# Margin comments on the π-shifting EUV absorber

**Beside "$n = 1-\delta+ik$".** Fields vary as $e^{-i\omega t}$, so $k>0$ means attenuation. The vacuum wavelength is $\lambda$, $k_0=2\pi/\lambda$ is the vacuum wavenumber (not to be confused with the extinction coefficient $k$), and $\theta$ is the angle of incidence from the normal. A film of thickness $h$ lies on a flat mirror. Three premises hold throughout:

- interface reflections are dropped;
- the mirror reflects every wave considered with the same complex amplitude, which is divided out;
- $\delta$ and $k$ are kept to first order.

**Beside "$h=\lambda\cos\theta/(4\delta)$": why the cosine stands on top.** The tangential wavenumber $k_0\sin\theta$ is the same inside and outside the film. The normal component in the film is therefore

$$k_z=k_0\sqrt{n^2-\sin^2\theta}\simeq k_0\left(\cos\theta+\frac{-\delta+ik}{\cos\theta}\right).$$

The first term is the vacuum value over the same height, which the bare mirror also has. Dividing it out over two passes leaves the relative amplitude

$$r=\exp\left[\frac{4\pi i h}{\lambda\cos\theta}(-\delta+ik)\right].$$

Its phase is $-4\pi\delta h/(\lambda\cos\theta)$. Setting this to $-\pi$, which is equivalent to $+\pi$, gives $h=\lambda\cos\theta/(4\delta)$.

**Beside "$\exp(-2\pi k/\delta)$": where the wavelength went.** With this $h$, the prefactor $4\pi h/(\lambda\cos\theta)$ equals $\pi/\delta$. Hence

$$r=-e^{-\pi k/\delta},\qquad \frac{R_\text{film}}{R_\text{mirror}}=|r|^2=e^{-2\pi k/\delta}.$$

Wavelength and angle have cancelled against the thickness. What remains of the wavelength sits in $\delta(\lambda)$ and $k(\lambda)$.

**Beside "TaBN at 13.5 nm".** A model film stands in for TaBN, with assumed constants $\delta=$ 0.05 and $k=$ 0.03. At $\lambda=$ 13.5 nm and $\theta=$ 6° it needs $h=$ 67.1 nm, and its reflectance relative to the bare mirror is 2.31 %. All numbers below belong to this model.

**The question put to the film.** The film is now cut into lines whose width is the fraction $f=1/2$ of the pitch $p$. One grating has $p=$ 120 nm on the mask, the other 240 nm. The plane of incidence contains the line direction, so orders $+m$ and $-m$ are equivalent. The origin $x=0$ is the centre of a line, and $A_m$ is the amplitude of order $m$ in the plane of the film's top surface, after the double pass. How far apart, on the mask side, are the planes of best focus of the two gratings?

Best focus needs a definition. Let an aberration-free lens pass orders $0$ and $\pm1$ with equal transmission. With $G=2\pi/p$ the image is, in mask coordinates,

$$I(x)=|A_0+2A_1\cos Gx|^2,$$

and the coefficient of $\cos Gx$ is $4|A_0||A_1|\cos(\varphi_1-\varphi_0)$, where $\varphi_m=\arg A_m$. Its magnitude is largest where $\varphi_1-\varphi_0$ is a multiple of $\pi$. Of the planes that satisfy this, the one nearest to the top surface is meant.

## An attempt that is wrong

**This attempt is wrong; its lines are numbered so that the fault can be located.**

**W1.** The film multiplies the reflected field by $r=-e^{-\pi k/\delta}$.

**W2.** The field leaving the grating is therefore $r$ above each line and $1$ above each space.

**W3.** Fourier analysis of this two-valued field gives
$$A_0=1-f+fr,\qquad A_1=A_{-1}=(r-1)\frac{\sin\pi f}{\pi}.$$

**W4.** For $f=1/2$ and $-1<r<0$, $A_0$ is positive and $A_1$ negative. The orders differ by π, whatever the pitch. Both gratings are in best focus at the top surface, and the separation of their focal planes is zero. *(Wrong answer.)*

## The symptom

**Beside W4: the pitch is missing.** An order $m$ that travels in vacuum has the normal wavenumber

$$\sqrt{k_0^2\cos^2\theta-m^2G^2}\simeq k_0\cos\theta-\frac{m^2G^2}{2k_0\cos\theta}.$$

Over a height $d$ it thus falls behind order $0$ by the phase

$$\frac{\pi\lambda d}{p^2\cos\theta}\,m^2 .$$

The way down and up between the top surface and the mirror has $d=2h$. For $m=1$ the lag over this height is

$$Q=\frac{2\pi\lambda h}{p^2\cos\theta}=\frac{\pi\lambda^2}{2\delta p^2},$$

which is 22.8° for the finer grating and 5.70° for the coarser one. Light diffracted near the top of the lines on the way down acquires nearly this whole lag, and light diffracted near the top on the way up acquires nearly none. W4 contains neither the lag nor the pitch on which it depends.

## The faulty line

**Beside W2: a result for a uniform film, used point by point.** W1 was derived for one plane wave in a film without lateral structure. W2 applies it separately at each $x$, as if the light above a line had exchanged nothing with the light above the neighbouring space during the double pass. That exchange is diffraction inside the height $h$. W1 is sound under its premises, and W3 and W4 follow correctly from W2.

## The mended derivation

**Step 1: unfold the mirror.** The mirror treats all orders alike and the lines have vertical walls. Going down through the grating and up again is therefore the same as going once through a grating of height $2h$. Let $s$ run from $0$ to $2h$ along this unfolded height.

**Step 2: reduce the wave equation.** Take a scalar field $e^{ik_0y\sin\theta}\,e^{ik_0s\cos\theta}\,u(x,s)$ with $y$ along the lines, and let $\chi(x)$ be $1$ in a line and $0$ in a space. To first order $n^2-1\simeq2(-\delta+ik)$ in a line. With the premise that $u$ varies slowly enough along $s$ for $\partial^2u/\partial s^2$ to be dropped, the Helmholtz equation becomes

$$\frac{\partial u}{\partial s}=\frac{i}{2k_0\cos\theta}\frac{\partial^2u}{\partial x^2}+\frac{ik_0(-\delta+ik)}{\cos\theta}\,\chi(x)\,u .$$

**Step 3: insert the π-shift thickness.** With $\tau=s/(2h)$ and $h=\lambda\cos\theta/(4\delta)$,

$$\frac{\partial u}{\partial\tau}=i\left[\frac{Q}{G^2}\frac{\partial^2u}{\partial x^2}+v\,\chi(x)\,u\right],\qquad v=-\pi+i\pi\frac{k}{\delta}.$$

The angle has cancelled here too. If $Q$ is set to zero, each $x$ evolves by itself and $u(x,1)=e^{iv\chi(x)}$. This is $r$ above a line and $1$ above a space, which is W2. The faulty line therefore amounts to deleting the term with $Q$.

**Step 4: pass to the orders.** Write $u=\sum_mA_m(\tau)e^{imGx}$. The Fourier coefficients of $\chi$ are $c_0=f$ and $c_j=\sin(\pi jf)/(\pi j)$, so that

$$\frac{dA_m}{d\tau}=i\sum_lK_{ml}A_l,\qquad K_{ml}=-Qm^2\delta_{ml}+v\,c_{m-l},$$

where $\delta_{ml}$ is the Kronecker symbol. The incident wave is order $0$ alone. As $K$ does not depend on $\tau$,

$$A_m(1)=\left(e^{iK}\right)_{m0}.$$

The matrix is cut off at $|m|\le$ 30 for the numbers below.

**Step 5: read off the phase and the focus.** The departure of the order phase from π is

$$\Delta=\arg\left(-\frac{A_1}{A_0}\right).$$

Moving the reference plane a distance $d$ away from the mirror lowers $\varphi_1-\varphi_0$ by $\pi\lambda d/(p^2\cos\theta)$. The orders differ by π in the plane

$$d=\frac{p^2\cos\theta}{\pi\lambda}\,\Delta ,$$

counted from the top surface and positive away from the mirror.

## The size of the error

| Pitch (nm) | $\Delta$ from W4 | $\Delta$ mended (degrees) | $d$ from W4 | $d$ mended (nm) |
|---|---|---|---|---|
| 120 | 0 | 6.5 | 0 | 38 |
| 240 | 0 | 6.3 | 0 | 150 |

**Beside the table: the error in the answer.** The planes of best focus lie 110 nm apart on the mask side, where the attempt gave zero. Unlike each $d$ by itself, this separation does not depend on the plane from which $d$ is counted.

Step 5 is drawn here for both gratings: the departure of the order phase from π as the reference plane moves away from the mirror, with $\lambda=$ 13.5 nm, $\theta=$ 6°, $\delta=$ 0.05, $k=$ 0.03 and $f=1/2$ held fixed. The two lines start at nearly the same value at the top surface, but the finer grating's falls more steeply and reaches zero at 38 nm, the coarser one's only at 150 nm.

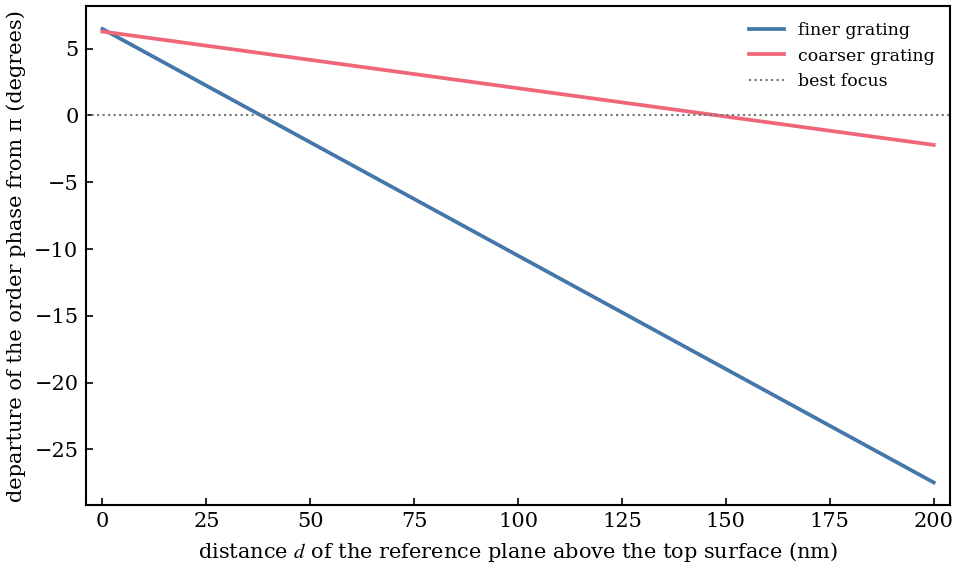

**Beside "refocus and the π comes back".** Refocusing on the finer grating does not bring it back for the coarser one. A common shift of the plane changes $\Delta$ in proportion to $1/p^2$. If the plane is placed at the best focus of the finer grating, the coarser grating, with twice the pitch, keeps the departure

$$\Delta_\text{coarse}-\tfrac14\Delta_\text{fine},$$

which is 4.7°.

**Beside "the reflectance, then, is wrong as well".** It is not. The relation $R_\text{film}/R_\text{mirror}=e^{-2\pi k/\delta}$ describes the uncut film, and its derivation made no use of W2. The efficiency of order $0$ from the grating is a different quantity. W3 puts $|A_0|^2$ at 18.0 % of the bare mirror for both pitches, while the mended calculation gives 20.3 % for the finer grating and 18.6 % for the coarser one.

**What the π in the film's name means.** It is the phase between a wave reflected through a laterally uniform film and a wave reflected by the bare mirror. The phase between diffraction orders follows from $e^{iK}$, and it depends on $Q$, $k/\delta$, $f$ and the reference plane.